# Projected densities in a Chern band: why they do not commute

## Model and conventions

Take a model of one flat, spin- and valley-polarised moiré band of twisted MoTe₂. Its carriers, with charge $Q$ and $|Q|=e$, are assumed to fill states of the lowest Landau level of an effective uniform field $B\hat z$, with one flux quantum $h/e$ per moiré cell. The moiré lattice is triangular, with an assumed period $a$ of 5 nm. The numbers below belong to this model.

Let $\boldsymbol\pi=\mathbf p-Q\mathbf A$ be the kinetic momentum and define

$$l^2=\frac{\hbar}{|QB|},\qquad s=-\mathrm{sign}(QB),\qquad [\pi_x,\pi_y]=i\hbar QB=-\,\frac{is\hbar^2}{l^2}.$$

Split the position into a guiding centre and a cyclotron part, $\mathbf r=\mathbf R+\boldsymbol\eta$, with $\eta_x=sl^2\pi_y/\hbar$ and $\eta_y=-sl^2\pi_x/\hbar$. Then every component of $\mathbf R$ commutes with every component of $\boldsymbol\eta$, and

$$[R_x,R_y]=isl^2,\qquad [\eta_x,\eta_y]=-isl^2 .$$

The Landau-level energy $\pi^2/2m$ depends on $\boldsymbol\eta$ alone. The projector $P$ onto level $n$ therefore commutes with $\mathbf R$.

Write $\mathbf k\times\mathbf q=k_xq_y-k_yq_x$. The density operator of one carrier is $e^{-i\mathbf q\cdot\mathbf r}$, and its projection is $D_{\mathbf q}=Pe^{-i\mathbf q\cdot\mathbf r}P$. The task is to find $[D_{\mathbf k},D_{\mathbf q}]$.

## Wrong attempt

**This derivation is wrong, and so is its answer.**

1. The components of $\mathbf r$ commute, so $[e^{-i\mathbf k\cdot\mathbf r},e^{-i\mathbf q\cdot\mathbf r}]=0$.
2. Projecting a product gives the product of the projections:
$$D_{\mathbf k}D_{\mathbf q}=Pe^{-i\mathbf k\cdot\mathbf r}e^{-i\mathbf q\cdot\mathbf r}P .$$
3. Subtracting the same line with $\mathbf k$ and $\mathbf q$ exchanged gives
$$[D_{\mathbf k},D_{\mathbf q}]=0\qquad\textbf{(wrong)}.$$

## The symptom

Expand the wrong answer for small wavevectors. The coefficient of $k_xq_y$ in $[D_{\mathbf k},D_{\mathbf q}]$ is $-[PxP,PyP]$. The mean of $\boldsymbol\eta$ in a Landau level vanishes by the symmetry $\boldsymbol\eta\to-\boldsymbol\eta$, so $P\mathbf rP=\mathbf RP$. The wrong answer thus demands $[R_x,R_y]P=0$, whereas the commutator above gives $isl^2P$.

The contradiction has a mechanical form. Apply a uniform force $f\hat x$, with potential energy $-fx$. After projection this is $-fR_x$, up to a constant level energy. If $R_x$ and $R_y$ commuted within the band, the guiding centre would not move along $y$. But the balance of the applied and Lorentz forces, $f+Qv_yB=0$, requires

$$v_y=-\frac{f}{QB}=\frac{sl^2f}{\hbar}.$$

## The faulty line

Line 2 is at fault. Insert $1=P+(1-P)$ between the two exponentials:

$$Pe^{-i\mathbf k\cdot\mathbf r}e^{-i\mathbf q\cdot\mathbf r}P
=D_{\mathbf k}D_{\mathbf q}+Pe^{-i\mathbf k\cdot\mathbf r}(1-P)e^{-i\mathbf q\cdot\mathbf r}P .$$

The second term describes a carrier that leaves the band and returns. Line 2 drops it. For $\mathbf k=-\mathbf q$ the left side is $P$, while the result derived below for $n=0$ gives $D_{-\mathbf q}D_{\mathbf q}=e^{-q^2l^2/2}P$.

## The mended derivation

**Step 1: project each density.** Since $\mathbf R$ and $\boldsymbol\eta$ commute,

$$D_{\mathbf q}=F_n(q)\,\tau_{\mathbf q}P,\qquad \tau_{\mathbf q}=e^{-i\mathbf q\cdot\mathbf R},\qquad F_n(q)=\langle n|e^{-i\mathbf q\cdot\boldsymbol\eta}|n\rangle .$$

The level energy is rotationally symmetric in $\boldsymbol\eta$, so $\mathbf q$ may be turned along $x$. With $\eta_x=l\xi$, the level is an oscillator state in $\xi$, and

$$F_n(q)=\int_{-\infty}^{\infty}\frac{H_n(\xi)^2e^{-\xi^2}}{2^n n!\sqrt\pi}\cos(ql\xi)\,d\xi
=L_n\!\left(\frac{q^2l^2}{2}\right)e^{-q^2l^2/4}.$$

Here $H_n$ and $L_n$ are the Hermite and Laguerre polynomials.

**Step 2: multiply the guiding-centre operators.** The commutator of the two exponents is the number $-isl^2\,\mathbf k\times\mathbf q$. The Baker–Campbell–Hausdorff formula for such exponents gives

$$\tau_{\mathbf k}\tau_{\mathbf q}=e^{-isl^2\mathbf k\times\mathbf q/2}\,\tau_{\mathbf k+\mathbf q}.$$

**Step 3: subtract the exchanged product.** The cross product changes sign under exchange, so

$$[\tau_{\mathbf k},\tau_{\mathbf q}]=-2is\sin\!\left(\frac{l^2\,\mathbf k\times\mathbf q}{2}\right)\tau_{\mathbf k+\mathbf q}.$$

For many carriers, define $\rho_{\mathbf q}=\sum_j e^{-i\mathbf q\cdot\mathbf R_j}$. Operators of different carriers commute, so the sum over carriers yields the Girvin–MacDonald–Platzman algebra:

$$\boxed{[\rho_{\mathbf k},\rho_{\mathbf q}]=-2is\sin\!\left(\frac{l^2\,\mathbf k\times\mathbf q}{2}\right)\rho_{\mathbf k+\mathbf q}}$$

Reversing the effective field reverses $s$ and hence the overall sign. For the one-carrier projected densities,

$$[D_{\mathbf k},D_{\mathbf q}]=-2is\,F_n(k)F_n(q)\sin\!\left(\frac{l^2\,\mathbf k\times\mathbf q}{2}\right)\tau_{\mathbf k+\mathbf q}P .$$

**Step 4: recover the missing term.** The complete projected product is $F_n(|\mathbf k+\mathbf q|)\tau_{\mathbf k+\mathbf q}P$. The part dropped in line 2 is therefore

$$\left[F_n(|\mathbf k+\mathbf q|)-F_n(k)F_n(q)e^{-isl^2\mathbf k\times\mathbf q/2}\right]\tau_{\mathbf k+\mathbf q}P .$$

Antisymmetrising this part gives $-[D_{\mathbf k},D_{\mathbf q}]$. The unprojected densities can thus commute while the projected ones do not.

**Step 5: take the long-wavelength limit.** To leading order in the wavevectors, the sine becomes its argument:

$$[\rho_{\mathbf k},\rho_{\mathbf q}]\to-isl^2(\mathbf k\times\mathbf q)\,\rho_{\mathbf k+\mathbf q}.$$

This is $i$ times the Poisson bracket $\{u,v\}=sl^2(\partial_xu\,\partial_yv-\partial_yu\,\partial_xv)$ of plane waves. For a smooth potential energy $V(\mathbf R)$ the bracket gives

$$\dot R_x=\frac{sl^2}{\hbar}\,\partial_yV,\qquad \dot R_y=-\frac{sl^2}{\hbar}\,\partial_xV .$$

The velocity field has zero divergence, so the flow preserves area. For $V=-fR_x$ it returns $\dot R_y=sl^2f/\hbar$, the $\mathbf E\times\mathbf B$ drift that the wrong attempt lost.

## Size of the error in the moiré band

The cell area is $A_c=\sqrt3a^2/2$. One flux quantum per cell means $2\pi l^2=A_c$, which gives $l$ = 1.86 nm and an effective field $|B|$ of 191 T.

The link to Berry curvature follows from the projected position. In a Bloch basis with wavevector $\boldsymbol\kappa$ and connection $\mathcal A_j=i\langle u|\partial_{\kappa_j}u\rangle$, it is $i\partial_{\kappa_j}+\mathcal A_j$. Its components have the commutator $i\Omega$, where $\Omega=\partial_{\kappa_x}\mathcal A_y-\partial_{\kappa_y}\mathcal A_x$. Comparison with $[R_x,R_y]$ gives the uniform curvature $\Omega=sl^2$, of magnitude 3.45 nm². Multiplied by the Brillouin-zone area $(2\pi)^2/A_c$ and divided by $2\pi$, it gives the Chern number $s$.

**Density modulations.** Let $\mathbf k$ and $\mathbf q$ point along $x$ and $y$, each with a wavelength of 20 nm, and set $\theta=l^2kq/2$.

The plot below shows the magnitude of the coefficient of $\tau_{\mathbf k+\mathbf q}P$ in $[D_{\mathbf k},D_{\mathbf q}]$ and the commutator norm divided by the norm of $D_{\mathbf k}D_{\mathbf q}$, for $n=0$ and a moiré period of 5 nm, as the two equal wavelengths vary together. Both approach the limit $2\theta$ at long wavelengths. Towards shorter ones the ratio keeps growing over the plotted range, while the form factors make the coefficient peak at a wavelength of 9.31 nm and then fall.

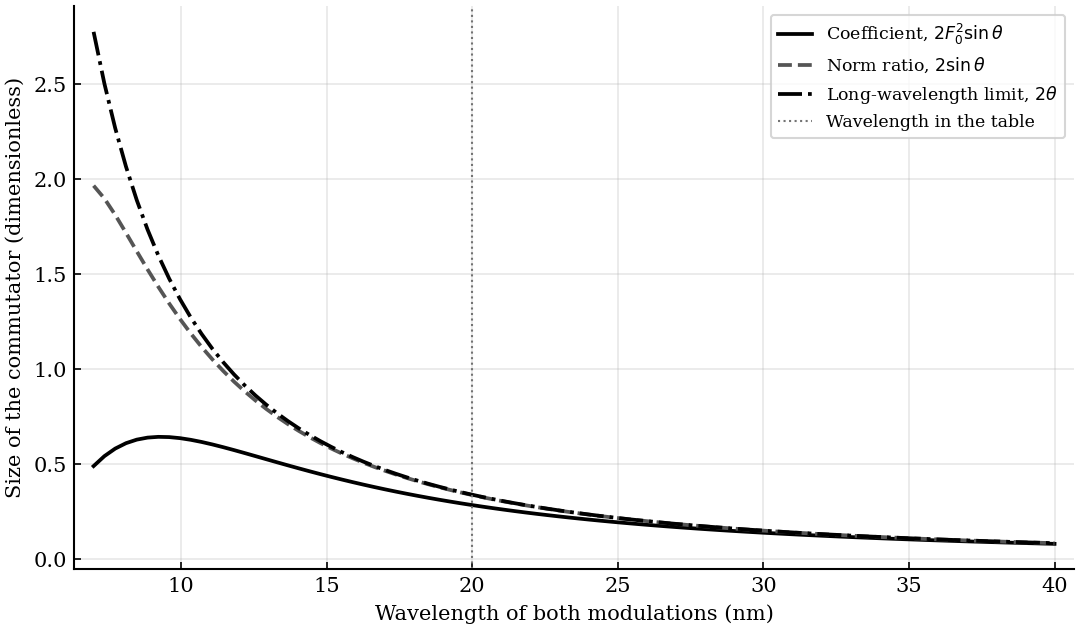

| Quantity for $n=0$ | Wrong attempt | Mended result |
|---|---|---|
| Magnitude of the coefficient of $\tau_{\mathbf k+\mathbf q}P$ in $[D_{\mathbf k},D_{\mathbf q}]$ | 0 | 0.286 |
| Commutator norm divided by the norm of $D_{\mathbf k}D_{\mathbf q}$, equal to $2\sin\theta$ | 0 | 0.338 |
| Coefficient of $P$ in $D_{-\mathbf q}D_{\mathbf q}$ | 1 | 0.844 |

**Drift.** An in-plane electric field $E$ of 10⁵ V/m exerts a force of magnitude $eE$. The mended drift speed is $eEl^2/\hbar$ = 524 m/s, so a carrier crosses one moiré period in 9.55 ps. The wrong attempt gives zero speed, and its error is the whole drift.

**Nearly uniform curvature.** Now let the curvature of the flat band vary by at most an assumed 10 % about its mean, with the Chern number kept at $s$. The mean remains $sl^2$. The projected-position commutator gives $\dot R_y=f\,\Omega(\boldsymbol\kappa)/\hbar$ for the force $f\hat x$, where $R_y$ now denotes the projected position. The drift speed averaged over a wave packet therefore lies between 471 and 576 m/s. The error of the wrong attempt lies in the same interval.